Cu(I) escape fraction from ring and disk currents

Conventions and premises

I work with a rotating ring-disk electrode at steady state in a deaerated Cu(II) bath that contains acetonitrile. The disk reduces Cu(II), and part of the product leaves as dissolved Cu(I). The ring sits at a potential where every Cu(I) that reaches it is oxidised to Cu(II) and Cu(II) itself does not react.

I_D is the cathodic disk current and I_R the anodic ring current, both counted positive and both free of background. F is the Faraday constant. The collection efficiency N is the fraction of Cu(I) released at the disk that reacts at the ring.

I assume that copper reactions carry the whole disk current. I take the acetonitrile to stabilise Cu(I), so that none disproportionates between disk and ring, and the deaeration to leave no oxygen that could oxidise it. Supporting electrolyte suppresses migration, the flow is laminar, and the disk reacts uniformly over its face.

Three molar rates describe the disk: n₂ is the net consumption of Cu(II), n₁ the release of Cu(I), and n₀ the net growth of copper metal. The escape fraction is X = n₁/n₂.

Problem 1. What the disk current counts

Express I_D through n₂ and X.

Solution. Copper atoms are conserved at the disk surface:

n₂ = n₁ + n₀.

Each Cu(I) released has taken up one electron since it was Cu(II), and each metal atom has taken up two. Hence

I_D/F = n₁ + 2n₀.

I eliminate n₀ = n₂ − n₁:

I_D/F = 2n₂ − n₁ = n₂(2 − X).

The mean number of electrons per consumed Cu(II) is therefore 2 − X. It is 2 when all copper deposits and 1 when all of it escapes. Dividing the disk current by 2F gives n₂(1 − X/2), which is less than n₂ whenever Cu(I) escapes.

Problem 2. What the ring current counts

Relate I_R to n₁. Then show that N depends on the electrode geometry alone under the stated premises, and find a way to measure it in the same bath.

Solution. Of the released Cu(I), the part N n₁ reacts at the ring and gives up one electron per ion:

I_R = N F n₁.

For the second part I let y be the distance from the electrode plane and r the distance from the axis. I take the concentration layer to be thin compared with the flow layer, so the leading near-wall terms of the velocity suffice:

v_y = −a y², v_r = a r y.

These satisfy continuity, because (1/r) ∂(r v_r)/∂r = 2ay and ∂v_y/∂y = −2ay. With radial diffusion neglected, the Cu(I) concentration c obeys

a r y ∂c/∂r − a y² ∂c/∂y = D ∂²c/∂y².

Here D is the diffusion coefficient of Cu(I). I scale the distances as η = y (a/D)^(1/3) and ρ = r/r₁, where r₁ is the disk radius. Every term then carries the common factor a^(2/3) D^(1/3), which cancels:

ρη ∂c/∂ρ − η² ∂c/∂η = ∂²c/∂η².

Let g be the uniform flux density of Cu(I) leaving the disk. I write c = g D^(−2/3) a^(−1/3) u(ρ, η). The boundary conditions become

disk: −∂u/∂η = 1,
insulating gap: ∂u/∂η = 0,
ring: u = 0,
far from the electrode: u = 0.

Neither a, D nor g is left in the problem for u. The flux density into the ring is g ∂u/∂η at η = 0. Dividing the total ring flux by the total disk flux π r₁² g gives

N = 2 ∫ (∂u/∂η) ρ dρ, taken at η = 0 from the inner to the outer ring edge.

The edges enter as ratios to r₁. Thus N is the same number at each rotation rate and each release rate that meets the premises.

To measure N, I hold a copper-free disk at a potential where Cu(II) is reduced to Cu(I) and no metal forms. There n₀ = 0, so I_D,cal = F n₁ and I_R,cal = N F n₁. Their ratio is

N = I_R,cal/I_D,cal.

This calibration uses Cu(I) itself, in the bath where N is needed.

Problem 3. The escape fraction

Eliminate the unknown rates and obtain X from I_D, I_R and N.

Solution. I define the escape current i = I_R/N. Problem 2 gives i = F n₁, which is the ring current that full collection would produce. Problem 1 gives I_D = 2F n₂ − F n₁. Adding the two removes n₁:

I_D + i = 2F n₂.

The sum is the current that would flow if every consumed Cu(II) took two electrons: the disk supplies part of it, and the escaped Cu(I) accounts for the electrons not taken up. Dividing n₁ = i/F by n₂ = (I_D + i)/(2F) gives

X = 2 (I_R/N) / (I_D + I_R/N).

The factor 2 is fixed by the limit of complete escape. There i = I_D, and the formula returns X = 1. With no ring current it returns X = 0.

In terms of the ratio q = I_R/(N I_D) the same result reads

X = 2q/(1 + q), q = X/(2 − X).

So q is not the escape fraction. It compares electrons with electrons, while X compares copper with copper. For small q the expansion of 2q/(1 + q) begins with 2q.

How far off is the escape fraction if one reads it as q or as 2q? The plot shows X against q from no escape to complete escape, together with these two straight lines; N enters only through q. X starts along 2q, bends below it as q grows, and stays above q until the two meet at complete escape, q = 1.

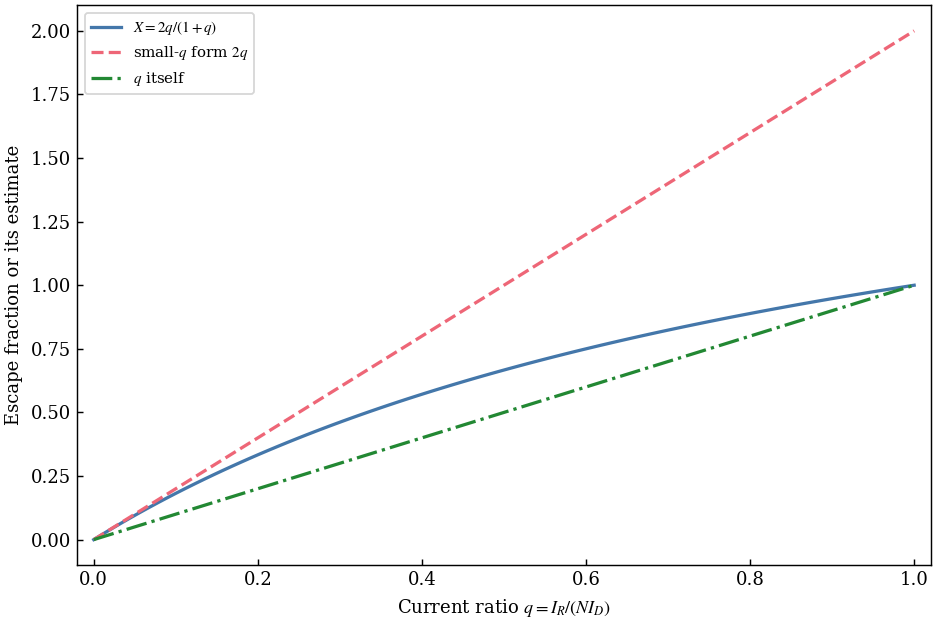

Problem 4. Deposit growth, and escape fractions above one

Copper metal on the disk can also react with Cu(II) without any external current:

Cu + Cu(II) → 2 Cu(I).

Does the formula survive this reaction? When does the deposit stop growing?

Solution. One turnover of this reaction changes n₂ by +1, n₁ by +2 and n₀ by −1. The copper balance holds, since 1 = 2 − 1. The current balance holds as well, since n₁ + 2n₀ changes by 2 − 2 = 0. Problem 3 used these two balances and the ring equation, so its result stands, with X read as net Cu(I) released per net Cu(II) consumed.

The growth rate of the metal follows by subtraction:

n₀ = n₂ − n₁ = (I_D − i)/(2F).

The deposit grows for i < I_D, keeps its mass for i = I_D and dissolves for i > I_D. The formula reports the same boundary, because

X − 1 = (i − I_D)/(I_D + i).

A value above one therefore signals net dissolution. At open circuit I_D = 0, and any finite ring current gives X = 2: each Cu(II) consumed sends out two Cu(I).

For a growing deposit I can also state the current efficiency, the share of the disk charge that corresponds to two-electron metal growth:

2F n₀/I_D = 1 − q = 2(1 − X)/(2 − X).

The copper yield is n₀/n₂ = 1 − X. The current efficiency exceeds it by the factor 2/(2 − X), which is larger than one for 0 < X < 1. An escaping ion removes a whole copper atom from the yield but has drawn one electron instead of two.

Problem 5. A second estimate from the disk alone

Suppose that Cu(II) is transport-limited both in the calibration of Problem 2 and during deposition, at the same rotation rate and in the same bath. Find X without the ring current and compare how errors enter the two estimates.

Solution. Transport limitation means that the Cu(II) concentration at the disk surface is zero, so n₂ is the same in both experiments. In the calibration each Cu(II) takes one electron, hence I_D,cal = F n₂. During deposition I_D = F n₂(2 − X). Division gives

X = 2 − I_D/I_D,cal.

The two routes agree if the currents close:

I_D + I_R/N = 2 I_D,cal.

Now the errors, to first order. For the ring-disk formula I differentiate X = 2q/(1 + q):

(dX/X)/(dq/q) = 1/(1 + q) = 1 − X/2.

For the disk-only formula with p = I_D/I_D,cal I have dX = −dp and p = 2 − X, so

(dX/X)/(dp/p) = −(2 − X)/X.

The second magnitude is 2/X times the first. For small X the disk-only estimate is the difference of two nearly equal numbers, whereas the ring measures the escaping species directly. I therefore use the ring for the value of X and the disk ratio for the closure test.

Problem 6. How rotation changes the escape

Let Cu(I) at the disk surface either be reduced irreversibly to metal, with a first-order rate constant k, or leave by convective diffusion. No other reaction consumes or produces it apart from the reduction of Cu(II). Find X as a function of the angular rotation rate ω.

Solution. Let c_s be the Cu(I) concentration at the surface and A the disk area. The bulk contains no Cu(I). Then

n₁ = A m c_s, n₀ = A k c_s, X = m/(m + k),

where m is the mass-transfer coefficient. Over the uniform disk c depends on y alone, and the transport equation becomes

−a y² c′ = D c″.

Its first integral is c′ proportional to exp(−a y³/(3D)). Integrating from the surface to the bulk fixes the prefactor through c_s, and the surface flux divided by c_s is

m = D / ∫₀^∞ exp(−a y³/(3D)) dy = D^(2/3) (a/3)^(1/3) / Γ(4/3).

The von Kármán similarity solution for laminar flow at a rotating disk has v_y = √(νω) H(y√(ω/ν)), with ν the kinematic viscosity and H starting as −C times the square of its argument. Here C is a positive number. Hence a = C ω^(3/2) ν^(−1/2), and m is proportional to ω^(1/2).

If the rotation rate changes so that √ω grows by a factor s, then m becomes s m and the new fraction is

X′ = s m/(s m + k) = s X/(1 + (s − 1)X).

Faster rotation carries more Cu(I) away before it can be reduced. The current ratio becomes a straight line in ω^(−1/2):

I_D/I_R = (1/N)(1 + 2k/m).

Its intercept at ω^(−1/2) = 0 is 1/N, which supplies another determination of N within this kinetic model.

If Cu(II) is transport-limited, n₂ also grows by the factor s, since its own mass-transfer coefficient has the same dependence on ω. The ring current then changes by

I_R′/I_R = s X′/X = s²/(1 + (s − 1)X).

For s > 1 and 0 < X < 1 this lies between s and s². The lower value corresponds to complete escape at both rates.

Problem 7. The acetonitrile bath

I apply the chain to a set of illustrative readings at one rotation rate, with Cu(II) transport-limited at the disk in both experiments. The ring background, recorded with a copper-free disk at open circuit, is 0.002 mA and is taken to be the same throughout.

Calibration, Cu(II) to Cu(I) on the copper-free disk:
disk current 0.400 mA, raw ring current 0.102 mA.

Deposition, at a more negative disk potential:
disk current 0.716 mA, raw ring current 0.0224 mA.

Find N, the escape fraction, the copper mass deposited in 600 s at constant currents, and the effect of a fourfold rotation rate.

Solution. I subtract the background first. The calibration ring current becomes 0.100 mA, and its ratio to the disk current gives

N = 0.250.

The deposition ring current becomes 0.0204 mA. Dividing by N gives the escape current

i = 0.0816 mA.

The sum I_D + i is 0.7976 mA, and the escape fraction is

X = 2i/(I_D + i) = 0.205.

Thus 20.5 % of the consumed Cu(II) leaves the disk as Cu(I), and 79.5 % becomes metal. The current efficiency for metal is 88.6 %, higher than the copper yield, as Problem 4 requires.

For the closure test, twice the calibration disk current is 0.8000 mA, to be set beside the sum above. The disk-only estimate is X = 0.210. With an assumed error of 1 % in the ratio of the two disk currents, its uncertainty is (2 − X) times that relative error, or 0.018 in X. The two estimates differ by 0.0054, which is inside this uncertainty. The readings are therefore consistent with the charge balance.

For the deposited mass I use n₀ = (I_D − i)/(2F) and a copper atomic mass of 63.546 amu. In 600 s the disk gains 0.125 mg. Assigning the whole disk current to two-electron deposition would give 0.141 mg.

For the rotation rate I add the kinetic premises of Problem 6. The measured X gives k/m = 1/X − 1 = 3.89, so a Cu(I) ion at the surface is more likely to be reduced than to escape. A fourfold rotation rate means s = 2. If Cu(II) remains transport-limited and k stays the same, then

X′ = 2X/(1 + X) = 0.340.

The background-free ring current rises by the factor 4/(1 + X) = 3.32, to 0.0677 mA, while the disk current becomes 1.32 mA. Putting these two currents back into the formula of Problem 3 returns X′.

The result for this bath at the original rotation rate is X = 2(I_R/N)/(I_D + I_R/N) = 0.205.